\section{The stress maximum of energetic deposition}

A film grown from energetic ions is driven into compression by atoms forced into its interior, and is relieved by the heat that the same ions release. The first effect grows as the square root of the ion energy $E$, the second as $E^{5/3}$. Their balance gives a compressive stress with a single maximum. The derivation below obtains the relaxation exponent from heat diffusion, the defect content from a rate balance, and the stress from linear elasticity. The setting is tetrahedral amorphous carbon deposited from a filtered arc.

\subsection{Premises and conventions}

Tensile stress is positive. The ion flux $j$ and the net deposition flux $R$ are numbers of atoms per unit area and time; $R$ counts the atoms that remain in the film. The ratio $R/j$ is taken as independent of $E$. The derivation uses the following premises.

\begin{enumerate}
\item Ions modify an active layer below the surface that contains a constant number $N_a$ of atoms per unit area. The layer is well mixed and moves with the surface. A fraction $\phi\ll 1$ of its atoms occupies metastable, implanted positions. Atoms that pass out of the bottom of the layer keep their positions from then on.
\item Each ion creates on average $p(E)=c\sqrt{E}$ implanted atoms, with $c$ constant. This number is proportional to the momentum $\sqrt{2mE}$ of an ion of mass $m$.
\item Each ion releases its energy $E$ as heat at a point. The heat spreads as in an infinite, uniform, isotropic medium with constant thermal diffusivity $D$ and the classical harmonic heat capacity $3n_0k_B$ per unit volume, where $n_0$ is the atomic density. The temperature before the impact is set to zero, and spikes of different ions do not overlap.
\item An implanted atom at temperature $T$ relaxes at the rate $\nu_0\exp(-E_0/k_BT)$, with attempt frequency $\nu_0$ and activation energy $E_0$. A relaxed atom remains in the film but has lost its excess volume. The region in which a spike causes relaxation lies in the active layer.
\item The probability that a given implanted atom relaxes during one spike is small, so that depletion within a spike is dropped. A bound on the resulting error is derived below.
\item The film is linearly elastic and isotropic, has a free surface, and is bonded to a rigid substrate.
\end{enumerate}

\subsection{Relaxation by one thermal spike}

The heat equation with a point source of energy $E$ at $r=0$, $t=0$ has the solution
\begin{equation}
T(r,t)=\frac{E}{3n_0k_B\,(4\pi Dt)^{3/2}}\,
\exp\!\left(-\frac{r^2}{4Dt}\right).
\end{equation}
Its prefactor follows from energy conservation, because the Gaussian integrates over space to $(4\pi Dt)^{3/2}$. With the volume
\begin{equation}
q=\frac{E}{3n_0E_0},
\end{equation}
the exponent in the relaxation rate becomes
\begin{equation}
\frac{E_0}{k_BT}=\frac{(4\pi Dt)^{3/2}}{q}\,
\exp\!\left(\frac{r^2}{4Dt}\right).
\end{equation}

The density of implanted atoms is $\phi n_0$. By the fifth premise, the mean number that relaxes in one spike is the rate integrated over space and time,
\begin{equation}
n_{\rm rel}=\phi n_0\nu_0 J,\qquad
J=\int_0^\infty\! dt\int_0^\infty\! 4\pi r^2\,
e^{-E_0/k_BT}\,dr .
\end{equation}
To evaluate $J$, introduce the dimensionless variables
\begin{equation}
u=\frac{r^2}{4Dt},\qquad s=\frac{(4\pi Dt)^{3/2}}{q}.
\end{equation}
At fixed $t$, $r=(4Dt)^{1/2}u^{1/2}$, and therefore
\begin{equation}
4\pi r^2dr=2\pi(4Dt)^{3/2}\sqrt{u}\,du
=\frac{2qs}{\sqrt{\pi}}\sqrt{u}\,du .
\end{equation}
The definition of $s$ also gives $4\pi Dt=(qs)^{2/3}$, so that
\begin{equation}
dt=\frac{q^{2/3}s^{-1/3}}{6\pi D}\,ds .
\end{equation}
The product of the two differentials turns the integral into
\begin{equation}
J=\frac{q^{5/3}}{3\pi^{3/2}D}
\int_0^\infty\!\sqrt{u}\,du\int_0^\infty\! s^{2/3}e^{-s e^u}ds .
\end{equation}
The substitution $z=se^u$ in the inner integral gives $\Gamma(5/3)e^{-5u/3}$. The remaining integral is
\begin{equation}
\int_0^\infty\sqrt{u}\,e^{-5u/3}du
=\frac{\sqrt{\pi}}{2}\left(\frac35\right)^{3/2}.
\end{equation}
Hence
\begin{equation}
J=\frac{\Gamma(5/3)}{6\pi D}\left(\frac35\right)^{3/2}q^{5/3}.
\end{equation}
Since $q$ is proportional to $E$, the number of relaxed atoms per ion has the form
\begin{equation}
n_{\rm rel}=\phi\,kE^{5/3},\qquad
k=\frac{B}{(3E_0)^{5/3}},\qquad
B=\frac{\Gamma(5/3)}{6\pi}\left(\frac35\right)^{3/2}
\frac{\nu_0}{D\,n_0^{2/3}} .
\end{equation}
Here $B$ is dimensionless. The exponent has a direct origin: the heated volume contributes one power of $q$, and the duration of heating contributes the power $2/3$.

The error from dropping depletion can be bounded. Let $\chi(r)$ be the time integral of the relaxation rate at distance $r$. The relaxation probability of an implanted atom there is $1-e^{-\chi}$, whereas the linear count uses $\chi$. At every time the temperature is highest at the centre, so $\chi(r)\le\chi_0$, with
\begin{equation}
\chi_0=\nu_0\int_0^\infty
e^{-(4\pi Dt)^{3/2}/q}\,dt
=\frac{\Gamma(5/3)\,\nu_0}{4\pi D}\,q^{2/3}.
\end{equation}
The inequality $0\le\chi-(1-e^{-\chi})\le\chi^2/2\le\chi_0\chi/2$, integrated over space, shows that the linear count is too high by at most the fraction $\chi_0/2$ of itself.

\subsection{Balance of implanted atoms}

Per unit area, the active layer holds $N_a\phi$ implanted atoms. Implantation adds $jc\sqrt{E}$ per unit time, and spikes remove $jkE^{5/3}\phi$. Growth carries $R$ atoms per unit area and time through the bottom of the layer, and a fraction $\phi$ of these is implanted. Therefore
\begin{equation}
N_a\frac{d\phi}{dt}=jc\sqrt{E}-jkE^{5/3}\phi-R\phi .
\end{equation}
This equation is linear with constant coefficients. For $\phi(0)=0$ its solution is
\begin{equation}
\phi(t)=\phi_\infty\left(1-e^{-t/\tau}\right),\qquad
\tau=\frac{N_a}{R+jkE^{5/3}},
\end{equation}
with the steady value
\begin{equation}
\phi_\infty=\frac{c\sqrt{E}}{R/j+kE^{5/3}} .
\end{equation}
The two terms in the denominator come from the two loss terms of the balance: burial of implanted atoms, and their relaxation within the active layer. Material buried at times $t\gg\tau$ has the uniform implanted fraction $\phi_\infty$. The layer content $N_a$ sets the duration of the transient but does not enter the steady value.

\subsection{From implanted fraction to stress}

Let an implanted atom enlarge the unconstrained film by the volume $\omega/n_0$, where $\omega$ is a dimensionless constant. To first order in $\phi$, the relative volume change is $\omega\phi_\infty$. For isotropic expansion the corresponding linear strain is
\begin{equation}
e=\frac{\omega\phi_\infty}{3}.
\end{equation}
The rigid substrate holds the total in-plane strain at zero, so the elastic in-plane strain is $-e$ in both directions. The free surface requires the normal stress to vanish. With equal in-plane stresses $\sigma$, Young's modulus $Y$ and Poisson's ratio $\nu$, Hooke's law gives
\begin{equation}
-e=\frac{\sigma-\nu\sigma}{Y},
\qquad\text{hence}\qquad
\sigma=-Me,\qquad M=\frac{Y}{1-\nu}.
\end{equation}
The stress is compressive for $\omega>0$. Insertion of $e$ and $\phi_\infty$ yields
\begin{equation}
|\sigma|=\frac{KM\sqrt{E}}{R/j+kE^{5/3}},\qquad
K=\frac{\omega c}{3}.
\end{equation}
For $kE^{5/3}\ll R/j$ the magnitude rises as $E^{1/2}$. For $kE^{5/3}\gg R/j$ it falls as $E^{-7/6}$.

\subsection{Position and height of the maximum}

At fixed $R/j$, $k$, $K$ and $M$, differentiation gives
\begin{equation}
\frac{d|\sigma|}{dE}
=\frac{KM}{\sqrt{E}\,\left(R/j+kE^{5/3}\right)^2}
\left[\frac{1}{2}\left(\frac{R}{j}+kE^{5/3}\right)
-\frac53kE^{5/3}\right].
\end{equation}
The square bracket equals $R/(2j)-(7/6)kE^{5/3}$. It decreases steadily with $E$, is positive at small $E$, and changes sign once. The stress magnitude therefore has one maximum for $E>0$, at
\begin{equation}
kE_*^{5/3}=\frac{3R}{7j},
\qquad\text{or}\qquad
E_*=\left(\frac{3R}{7kj}\right)^{3/5}
=3E_0\left(\frac{3R}{7Bj}\right)^{3/5}.
\end{equation}

At this energy the denominator of the stress is $(1+3/7)R/j=10R/(7j)$. Without relaxation, which means $k=0$ at the same energy and the same $R/j$, the denominator would be $R/j$. Thus
\begin{equation}
\frac{|\sigma(E_*)|}{|\sigma(E_*)|_{k=0}}=\frac{7}{10},
\qquad
|\sigma|_{\max}=\frac{7}{10}\,KM\,\frac{j}{R}\sqrt{E_*}.
\end{equation}
The fraction 7/10 follows from the exponents $1/2$ and $5/3$ and does not depend on the values of $K$, $M$, $k$ or $R/j$. In the steady state at $E_*$, seven tenths of the implanted atoms are buried as implanted atoms and three tenths relax within the active layer.

Substitution of $E_*$ into the peak height shows how the flux ratio acts:
\begin{equation}
|\sigma|_{\max}=\frac{7}{10}\,KM
\left(\frac{3}{7k}\right)^{3/10}
\left(\frac{j}{R}\right)^{7/10}.
\end{equation}
A neutral flux added at constant $j$, if it is retained and leaves the other parameters unchanged, raises $R/j$. It moves the maximum to higher energy as $(R/j)^{3/5}$ and lowers the peak as $(R/j)^{-7/10}$.

With $x=E/E_*$, the relation $kE^{5/3}=(3R/7j)x^{5/3}$ reduces the stress to a single curve,
\begin{equation}
\frac{|\sigma(E)|}{|\sigma|_{\max}}
=\frac{10\sqrt{x}}{7+3x^{5/3}} .
\end{equation}

\subsection{Illustration: tetrahedral amorphous carbon from a filtered arc}

Consider a model carbon film grown from a monoenergetic, fully ionized carbon beam. All ions are assumed to be retained, so that $R/j=1$. The magnitude of the arc flux then cancels from both $E_*$ and the steady stress.

The assumed spike parameters are an atomic density $n_0$ of 1.5 × 10²³ cm$^{-3}$, an activation energy $E_0$ of 3 eV, an attempt frequency $\nu_0$ of 10¹³ s$^{-1}$ and a thermal diffusivity $D$ of 0.01 cm$^2$/s. They give $B$ = 0.00788, and the stress maximum lies at
\begin{equation}
E_*=3E_0\left(\frac{3R}{7Bj}\right)^{3/5}
=98.9\ \text{eV}.
\end{equation}

For the height of the maximum, an ion of 100 eV is assumed to implant 0.1 atoms on average, which fixes $c$. The assumed excess volume is $\omega$ = 0.5. The assumed elastic constants are $Y$ = 700 GPa and $\nu$ = 0.15, so that $M$ = 824 GPa. At $E_*$ each ion implants 0.0995 atoms on average, and the implanted fraction in the film is 7/10 of this number, $\phi_\infty$ = 0.0696. The linear misfit strain is $e$ = 1.16 percent, and the stress is
\begin{equation}
\sigma(E_*)=-Me=-9.56\ \text{GPa}.
\end{equation}
With relaxation switched off at the same energy, the linear model would give a compressive stress of 13.7 GPa.

The reduced curve gives compressive stresses of 8.51 GPa at $E_*/2$ and 8.18 GPa at $2E_*$. Both lie below the peak, as the sign of the derivative requires.

The compressive stress with relaxation is compared with the stress for $k=0$ in the figure, as a function of ion energy at fixed $R/j$ = 1 and with the same assumed spike, implantation and elastic parameters. The curves nearly coincide at low energy and then separate: without relaxation the stress keeps rising as $\sqrt{E}$, whereas with relaxation it passes through a broad maximum and falls. At the marked energy $E_*$ = 98.9 eV the lower curve stands at 7/10 of the upper one.

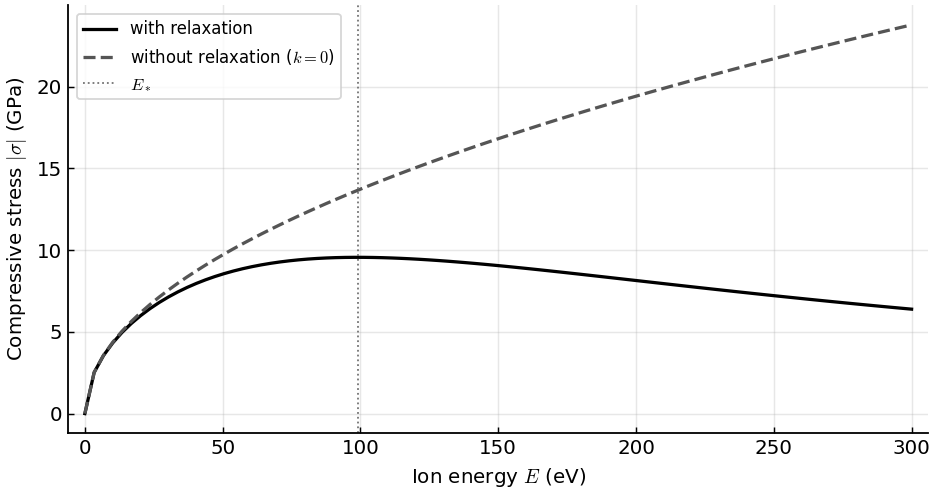

The premise of small relaxation probability can be checked with the same parameters. At $E_*$ the central value is $\chi_0$ = 0.126. The linear count of relaxed atoms is therefore too high by at most 6.3 percent of itself. The energy and stresses found here belong to the model with its assumed parameters; the factor 7/10 follows from the balance for any positive values of those parameters.